# Grain-boundary energy in the Kobayashi–Warren–Carter model

## Functional and premises

A flat boundary is normal to the $x$ axis. Two fields describe the material: a dimensionless order parameter $\phi(x)$ with $0\le\phi\le 1$, equal to 1 in a perfect crystal, and an orientation angle $\theta(x)$, in radians, about one fixed axis. The energy per unit boundary area is

$$
F[\phi,\theta]=\int_{-\infty}^{\infty}\left[\frac{\alpha^2}{2}\phi'^2+\frac{a^2}{2}(1-\phi)^2+s\,g(\phi)\,|\theta'|\right]dx ,
$$

where a prime on a field means $d/dx$. The premises are these.

1. The constants $\alpha$, $a$ and $s$ are positive. Since $\phi$ and $\theta$ are dimensionless, $\alpha a$ and $s$ are energies per area, and $\alpha/a$ is a length.
2. Far from the boundary $\phi\to 1$, and $\theta$ tends to two constants that differ by the misorientation $\Delta\theta>0$. The angle is treated as a real number, without identifying orientations related by crystal symmetry.
3. The coupling $g$ is non-negative and increasing for $0\le\phi<1$. Where $\theta$ is constant the coupling term is zero, even if $g$ diverges at $\phi=1$.
4. The field $\theta$ may jump. A jump of height $\delta$ at a point $x_0$ contributes $s\,g(\phi(x_0))\,\delta$ to $F$. This is well defined because a finite gradient energy makes $\phi$ continuous.

The grain-boundary energy $\gamma$ is the minimum of $F$ under these conditions. The perfect crystal, with $\phi=1$ and constant $\theta$, has $F=0$, so $\gamma$ is an excess energy.

## Step 1: the orientation is a step

Let $\phi_0$ be the smallest value of $\phi$, reached at $x_0$. Because $g$ is increasing, $g(\phi(x))\ge g(\phi_0)$ everywhere. Hence

$$
\int g(\phi)|\theta'|\,dx\;\ge\; g(\phi_0)\int|\theta'|\,dx\;\ge\; g(\phi_0)\,\Delta\theta .
$$

The second inequality holds because the total variation of $\theta$ is at least the difference between its end values. A single step of height $\Delta\theta$ at $x_0$ turns both inequalities into equalities. For any given $\phi$, this step therefore minimises the coupling energy. The origin is now placed at $x_0$.

## Step 2: the order-parameter profile

The minimum value $\phi_0$ is held fixed for the moment. For $x>0$, the square

$$
\tfrac12\left[\alpha\phi'-a(1-\phi)\right]^2\ge 0
$$

gives, on expansion,

$$
\frac{\alpha^2}{2}\phi'^2+\frac{a^2}{2}(1-\phi)^2\ge \alpha a(1-\phi)\phi' .
$$

The right-hand side is a total derivative, so its integral follows from the end values alone:

$$
\int_0^\infty \alpha a(1-\phi)\phi'\,dx=\alpha a\int_{\phi_0}^{1}(1-\phi)\,d\phi=\frac{\alpha a}{2}(1-\phi_0)^2 .
$$

For $x<0$ the same argument with $\phi'$ replaced by $-\phi'$ gives an equal bound. The gradient and well terms together thus cost at least $\alpha a(1-\phi_0)^2$.

The bound is reached when both squares vanish, that is, when $\alpha\phi'=a(1-\phi)$ on the right and $\alpha\phi'=-a(1-\phi)$ on the left. With $\phi(0)=\phi_0$ the solution is

$$
\phi(x)=1-(1-\phi_0)\,e^{-a|x|/\alpha}.
$$

This profile has its minimum $\phi_0$ at the origin, where the step in $\theta$ sits. The bounds of Steps 1 and 2 are therefore reached together.

## Step 3: minimisation over the central value

What remains is a function of one number:

$$
\Gamma(\phi_0)=\alpha a(1-\phi_0)^2+s\,g(\phi_0)\,\Delta\theta,
\qquad \gamma=\min_{\phi_0}\Gamma(\phi_0).
$$

The first term favours an ordered centre and the second a disordered one. At an interior minimum $d\Gamma/d\phi_0=0$, so that

$$
2\alpha a(1-\phi_0)=s\,g'(\phi_0)\,\Delta\theta ,
$$

where $g'=dg/d\phi$.

The same condition follows from the Euler–Lagrange equation for $\phi$,

$$
\alpha^2\phi''+a^2(1-\phi)=s\,g'(\phi)\,\Delta\theta\,\delta(x).
$$

Integration across the origin gives $\alpha^2[\phi'(0^+)-\phi'(0^-)]=s\,g'(\phi_0)\Delta\theta$. The exponential profile has slopes $\pm a(1-\phi_0)/\alpha$ on the two sides, so the left-hand side equals $2\alpha a(1-\phi_0)$.

The second derivative is

$$
\frac{d^2\Gamma}{d\phi_0^2}=2\alpha a+s\,g''(\phi_0)\,\Delta\theta .
$$

It is positive whenever $g''\ge0$. Both couplings treated below satisfy this, so a stationary point in the allowed interval is the unique minimum.

The constants $\alpha$ and $a$ enter $\Gamma$ through their product alone. A change of the decay length $\alpha/a$ at fixed $\alpha a$ and $s$ leaves $\gamma$ unchanged.

## Quadratic coupling

Take $g=\phi^2$, and define the dimensionless misorientation

$$
X=\frac{s\,\Delta\theta}{\alpha a}.
$$

Since $g'=2\phi$, the stationarity condition becomes $1-\phi_0=X\phi_0$, with the solution

$$
\phi_0=\frac{1}{1+X},\qquad 1-\phi_0=\frac{X}{1+X}.
$$

This lies between 0 and 1 for every $X>0$. Insertion into $\Gamma$ gives

$$
\gamma=\alpha a\left[\frac{X^2}{(1+X)^2}+\frac{X}{(1+X)^2}\right]
=\alpha a\,\frac{X}{1+X}.
$$

For $X\to0$ the energy per unit misorientation, $\gamma/\Delta\theta$, tends to the finite value $s$. For $X\to\infty$ the energy tends to $\alpha a$.

## Logarithmic coupling

Take $g=-\ln(1-\phi)$. Then $g(0)=0$, $g'=1/(1-\phi)$ and $g''=1/(1-\phi)^2>0$. The stationarity condition becomes

$$
2\alpha a(1-\phi_0)^2=s\,\Delta\theta,
\qquad\text{so}\qquad
\phi_0=1-\sqrt{\frac{s\,\Delta\theta}{2\alpha a}} .
$$

The requirement $\phi_0\ge0$ restricts this solution to $\Delta\theta\le\theta_m$, where

$$
\theta_m=\frac{2\alpha a}{s}.
$$

In this range the first term of $\Gamma$ equals $s\Delta\theta/2$. The second equals $-s\Delta\theta\ln(1-\phi_0)=-(s\Delta\theta/2)\ln(\Delta\theta/\theta_m)$. Their sum is

$$
\gamma=\frac{s\,\Delta\theta}{2}\left[1-\ln\frac{s\,\Delta\theta}{2\alpha a}\right]
=\alpha a\,\frac{\Delta\theta}{\theta_m}\left[1-\ln\frac{\Delta\theta}{\theta_m}\right].
$$

Its slope is

$$
\frac{d\gamma}{d\Delta\theta}=-\frac{s}{2}\ln\frac{\Delta\theta}{\theta_m},
$$

which is positive below $\theta_m$, vanishes at $\theta_m$, and diverges as $\Delta\theta\to0$.

For $\Delta\theta>\theta_m$ there is no interior stationary point. There

$$
\frac{d\Gamma}{d\phi_0}=-2\alpha a(1-\phi_0)+\frac{s\Delta\theta}{1-\phi_0}\ge -2\alpha a+s\Delta\theta>0
$$

for $0\le\phi_0<1$, so the minimum lies at the end point $\phi_0=0$ and $\gamma=\alpha a$. The energy thus joins a plateau at $\theta_m$, with continuous value and slope.

At equal $\alpha a$ and $s$ the two couplings can be ordered. Since $-\ln(1-\phi)\ge\phi\ge\phi^2$ for $0\le\phi<1$, the function $\Gamma$ for the logarithm is nowhere below that for the square. The same order holds for their minima.

## Identification with the Read–Shockley law

The Read–Shockley law applies to a symmetric tilt boundary of small angle, built from one array of edge dislocations with Burgers vector $b$ in an isotropic linear elastic medium:

$$
\gamma_{\rm RS}=E_0\,\Delta\theta\,(A-\ln\Delta\theta),
\qquad E_0=\frac{\mu b}{4\pi(1-\nu)} .
$$

Here $\mu$ is the shear modulus, $\nu$ is Poisson's ratio and $A$ is a constant that contains the core energy. The logarithmic result, written in the same form, is

$$
\gamma=\frac{s}{2}\,\Delta\theta\,\left(1+\ln\theta_m-\ln\Delta\theta\right).
$$

Comparison of the coefficients gives

$$
s=2E_0,\qquad A=1+\ln\theta_m,\qquad \alpha a=E_0\,\theta_m .
$$

Elasticity thus fixes $s$, and the core constant fixes $\theta_m$.

## Energy released when two boundaries merge

Consider two parallel boundaries, each with misorientation $\Delta\theta/2$ of the same sign about the same axis. At infinite separation their energies add. If they merge into one boundary of misorientation $\Delta\theta$, the energy released per unit area of the merged boundary is

$$
\Delta\gamma=2\gamma(\Delta\theta/2)-\gamma(\Delta\theta).
$$

For the logarithmic coupling with $\Delta\theta\le\theta_m$, the terms other than the logarithm of 2 cancel:

$$
\Delta\gamma=\frac{s\,\Delta\theta}{2}\ln 2 .
$$

For the quadratic coupling,

$$
\Delta\gamma=\alpha a\left[\frac{X}{1+X/2}-\frac{X}{1+X}\right]
=\alpha a\,\frac{X^2}{(1+X)(2+X)} .
$$

Both expressions are positive, so merging lowers the energy in either model.

## Numerical illustration: subgrain boundaries in an aluminium wiring line

A model of a recovered aluminium wiring line contains symmetric tilt subgrain boundaries with $\Delta\theta=$ 2°. The compiled room-temperature elastic constants listed by D. N. Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The cubic crystal is replaced by an isotropic medium with the Voigt averages

$$
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)},
$$

where $\kappa$ is the bulk modulus. They give $\mu=$ 26.3 GPa and $\nu=$ 0.345.

Three further parameters are assumed: a Burgers vector $b=$ 0.3 nm, a plateau angle $\theta_m=$ 15°, and a decay length $\alpha/a=$ 5 nm. The energies below are therefore those of the model. With the angles converted to radians, the identification gives

- $E_0=$ 0.957 J/m² and $s=2E_0=$ 1.91 J/m²;
- $\alpha a=E_0\theta_m=$ 0.251 J/m²;
- $\alpha^2=(\alpha a)(\alpha/a)=$ 1.25 × 10⁻⁹ J/m and $a^2=(\alpha a)/(\alpha/a)=$ 5.01 × 10⁷ J/m³.

The dimensionless misorientation is $X=$ 0.267. The same $s$ and $\alpha a$ are used for both couplings:

| Quantity | $g=-\ln(1-\phi)$ | $g=\phi^2$ |
|---|---|---|
| Central order parameter $\phi_0$ | 0.635 | 0.789 |
| Boundary energy $\gamma$ (J/m²) | 0.101 | 0.0528 |
| Energy released on merging $\Delta\gamma$ (J/m²) | 0.0232 | 0.00621 |

The last row refers to two subgrain boundaries of 1.00° each that merge into one of 2°. At this misorientation the logarithmic coupling gives the larger boundary energy and the larger energy release.

The energy for the logarithmic coupling rises steeply at small angles and levels off at $\theta_m$, whereas that for the quadratic coupling stays lower and is still rising at the largest angle shown. Both energies are plotted against the misorientation $\Delta\theta$, with $s=$ 1.91 J/m² and $\alpha a=$ 0.251 J/m² held fixed.

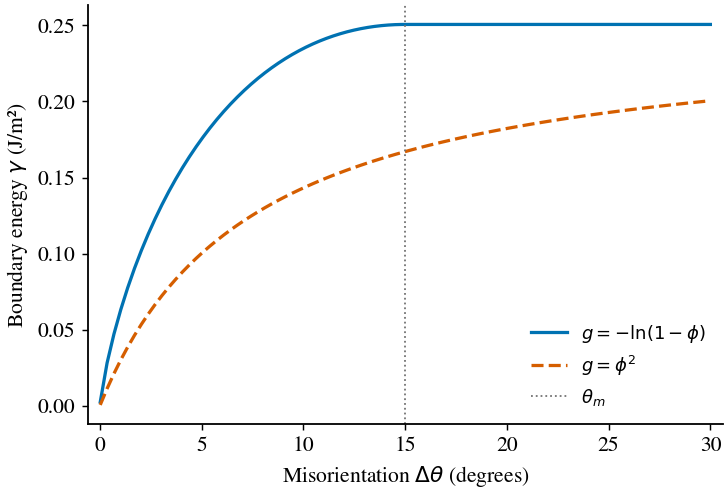

